Dear colleague,

The copper content of your tin–copper deposit follows from a charge balance and an atom balance once copper plates at its diffusion limit. The five problems below build that result and then set the copper concentration of a model solder bath.

Conventions: all currents are current densities, and cathodic currents are positive. Metal A is the nobler one and B the less noble one. Their ions take up $n_A$ and $n_B$ electrons per atom deposited, and $x_A$ is the mole fraction of A in the deposit. The metal current efficiency $\eta$ is the fraction of the total current $i$ that reduces A and B ions to metal. Neither metal redissolves.

## Problem 1. From currents to composition

Partial currents $i_A$ and $i_B$ flow steadily for a time $\tau$. Find $x_A$.

**Solution.** By Faraday's law, the amounts deposited per area are

$$
\Gamma_A=\frac{i_A\tau}{n_AF},\qquad \Gamma_B=\frac{i_B\tau}{n_BF}.
$$

The mole fraction is $\Gamma_A/(\Gamma_A+\Gamma_B)$. The factor $\tau/F$ cancels:

$$
x_A=\frac{i_A/n_A}{i_A/n_A+i_B/n_B}.
$$

The valences stay because a current counts electrons, while a mole fraction counts atoms.

## Problem 2. The ceiling on the nobler metal

Ions of A cross a stagnant layer of thickness $\delta$ by steady diffusion, with diffusivity $D$. Migration and reactions within the layer are left out of the model. The concentration is $c$ at the outer edge and $c_s$ at the metal. The surface reaction is irreversible and of first order, with flux $kc_s$. Its rate constant depends on the electrode potential $E$ as $k\propto\exp(-\beta FE/RT)$, where $\beta$ is the cathodic transfer coefficient. Find $i_A$, its upper limit, and the potential needed to come within a fraction $\sigma$ of that limit.

**Solution.** In the steady state the flux is the same at every depth, so the concentration profile is linear. Equating supply and consumption gives

$$
\frac{D(c-c_s)}{\delta}=kc_s
\quad\Rightarrow\quad
c_s=\frac{c}{1+K},\qquad K=\frac{k\delta}{D}.
$$

Multiplying the flux by $n_AF$ gives the current:

$$
i_A=i_{LA}\frac{K}{1+K},\qquad i_{LA}=\frac{n_AFDc}{\delta}.
$$

As $K\to\infty$, the surface concentration tends to zero and $i_A$ tends to the limiting current $i_{LA}$.

Let $E_{1/2}$ be the potential at which $i_A=i_{LA}/2$. There $K=1$, so $K=\exp[\beta F(E_{1/2}-E)/RT]$. The relative shortfall is $\sigma=1-i_A/i_{LA}=1/(1+K)$, and therefore

$$
E_{1/2}-E=\frac{RT}{\beta F}\ln\frac{1-\sigma}{\sigma}.
$$

A smaller shortfall demands a more negative electrode potential.

## Problem 3. The less noble metal takes the rest

Take the limit $\sigma\to0$, so that $i_A=i_{LA}$. Metal B carries the remaining metal current. Find $x_A$ and the range of currents for which the result holds.

**Solution.** The definition of $\eta$ gives $i_A+i_B=\eta i$, hence $i_B=\eta i-i_{LA}$. Inserting both partial currents into the result of Problem 1 gives

$$
\boxed{x_A=\frac{i_{LA}/n_A}{i_{LA}/n_A+(\eta i-i_{LA})/n_B}}
$$

For equal valences the terms in $i_{LA}$ cancel in the denominator:

$$
x_A=\frac{i_{LA}}{\eta i}\qquad(n_A=n_B).
$$

Since B does not redissolve, $i_B\ge0$, which requires $\eta i\ge i_{LA}$. At equality the deposit is pure A. For $\eta i<i_{LA}$, the metal current is too small to hold A at its limit, and the premise fails. At the upper end, $i_B$ cannot exceed the limiting current $i_{LB}$ of B, so the full range is

$$
i_{LA}\le\eta i\le i_{LA}+i_{LB}.
$$

The valences matter. With $n_A=1$ and $n_B=2$, the boxed formula becomes $x_A=2i_{LA}/(i_{LA}+\eta i)$ instead of $i_{LA}/(\eta i)$.

All three curves start from pure A at $\eta i=i_{LA}$ and fall as the metal current grows. They show the boxed $x_A$ against $\eta i/i_{LA}$ for three choices of the valences, with B below its own limiting current. At $\eta i=2i_{LA}$ the mole fraction is 2/3 for $n_A=1$ and $n_B=2$, 1/2 for equal valences, and 1/3 for $n_A=2$ and $n_B=1$.

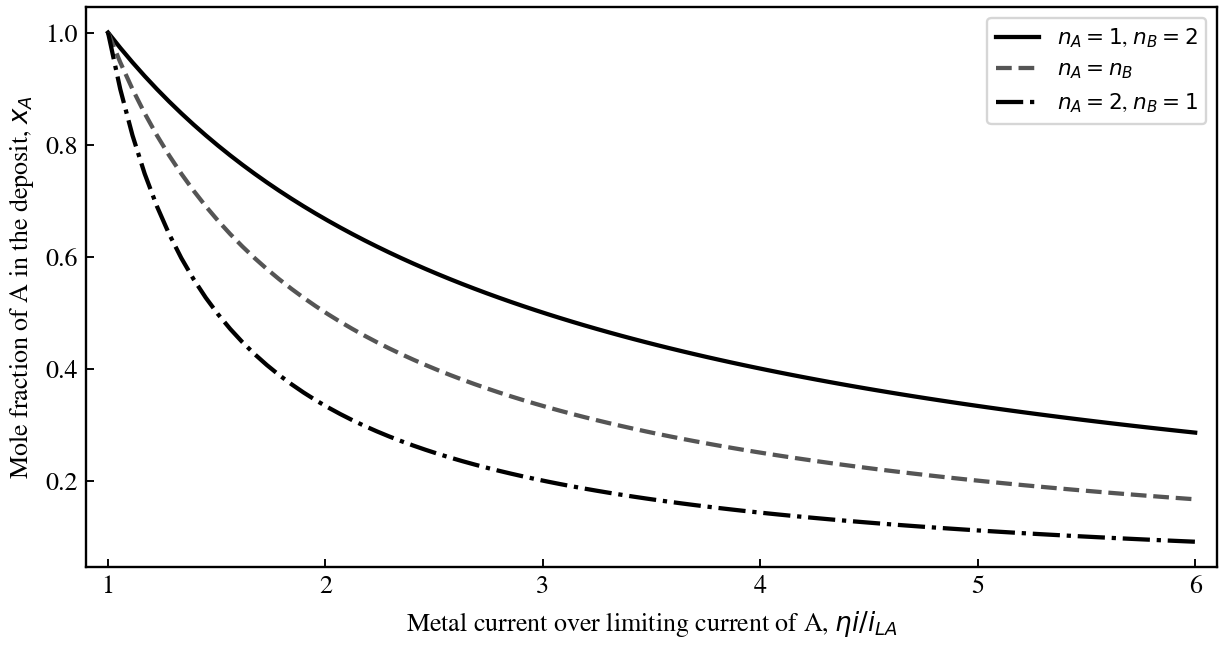

## Problem 4. What an uneven current does

Keep $\eta$, $D$, $c$ and $\delta$ fixed.

(a) Find the relative change of $x_A$ per relative change of $i$.

(b) For equal valences, let the local current be $i_0(1+su)$, with $u$ spread evenly in area over $-1\le u\le1$ and $0<s<1$. The range found in Problem 3 is respected everywhere. Compare the area average of $x_A$ with the mole fraction after the whole deposit has been melted and mixed.

**Solution.** (a) With $r=n_A/n_B$, the boxed formula reads

$$
\frac1{x_A}=1+r\left(\frac{\eta i}{i_{LA}}-1\right).
$$

Differentiation with respect to $\ln i$ gives $\mathrm d\ln x_A/\mathrm d\ln i=-x_A\,r\eta i/i_{LA}$. The same formula supplies $r\eta i/i_{LA}=1/x_A-1+r$, so

$$
\frac{\mathrm d\ln x_A}{\mathrm d\ln i}=-\left[1+(r-1)x_A\right].
$$

For equal valences the slope is $-1$. For unequal valences it tends to $-1$ as $x_A\to0$.

(b) Write $x_0=i_{LA}/(\eta i_0)$. The local mole fraction is $x_0/(1+su)$. Pairing the points $u$ and $-u$ gives the area average

$$
\langle x_A\rangle=x_0\int_0^1\frac{\mathrm du}{1-s^2u^2}
=x_0\,\frac{\operatorname{artanh}s}{s}.
$$

The integrand exceeds 1 for $u>0$, so $\langle x_A\rangle>x_0$.

Mixing adds amounts of metal instead of averaging mole fractions. The amount of A per area is uniform, and the total amount per area is proportional to $1+su$, whose average is 1. The mixed deposit therefore has mole fraction $x_0$. Averaging local composition readings without weighting them by the local amount of metal overstates the content of A.

## Problem 5. Dilute Cu(II) in a Sn(II) bath

You want a solder deposit with a copper mass fraction of 0.7 % at a mean current density of 20 mA/cm² and a temperature of 298.15 K. Treat the bath as a model system with these assumed parameters:

- metal current efficiency $\eta$ = 0.95
- Cu(II) diffusivity $D$ = 5 × 10⁻⁶ cm²/s
- diffusion layer thickness $\delta$ = 20 µm
- cathodic transfer coefficient for copper $\beta$ = 0.5

Both ions are reduced to metal with two electrons, and they do not react with each other in solution. The tin current stays below its own limit. The atomic masses are $M_{Cu}$ = 63.546 amu and $M_{Sn}$ = 118.710 amu.

Find (a) the Cu(II) concentration, (b) the composition where the local current is a fraction 0.2 below or above the mean, and (c) the potential margin that brings copper to within a fraction 0.01 of its limiting current.

**Solution.** (a) Copper is metal A and tin is metal B. The mass fraction $w$ converts to

$$
x_{Cu}=\frac{w/M_{Cu}}{w/M_{Cu}+(1-w)/M_{Sn}},
$$

which is 1.30 %. Since $n_{Cu}=n_{Sn}=2$, the required limiting current is $i_{L,Cu}=x_{Cu}\eta i$ = 0.247 mA/cm². Problem 2 then gives the concentration:

$$
c=\frac{i_{L,Cu}\,\delta}{2FD}.
$$

Its value is 0.512 mol/m³, which is the same number in mmol/L. The metal current $\eta i$ is 19 mA/cm², above $i_{L,Cu}$ as the result requires.

(b) At fixed $\eta$ and $\delta$, the copper mole fraction is inversely proportional to the local current. Converting back with $w=x_{Cu}M_{Cu}/[x_{Cu}M_{Cu}+(1-x_{Cu})M_{Sn}]$ gives:

| Local current (mA/cm²) | Cu mole fraction (%) | Cu mass fraction (%) |
|---|---|---|
| 16 | 1.62 | 0.876 |
| 20 | 1.30 | 0.700 |
| 24 | 1.08 | 0.583 |

The low-current regions are the copper-rich ones: they receive the same copper and less tin. If the current is spread evenly between the two outer values, as in Problem 4, the area average of the mole fraction is 1.318 %, against 1.300 % after complete mixing.

(c) The electrode must sit below copper's half-limit potential by

$$
E_{1/2}-E=\frac{RT}{\beta F}\ln\frac{1-\sigma}{\sigma},
$$

which is 236 mV for $\sigma$ = 0.01. At fixed $\eta i$ and equal valences, $x_{Cu}=i_{Cu}/(\eta i)=(1-\sigma)\,i_{L,Cu}/(\eta i)$. The copper mole fraction at this margin is therefore 1.287 %. Raising $c$ by the factor $1/(1-\sigma)$ restores the target, because $i_{L,Cu}$ is proportional to $c$.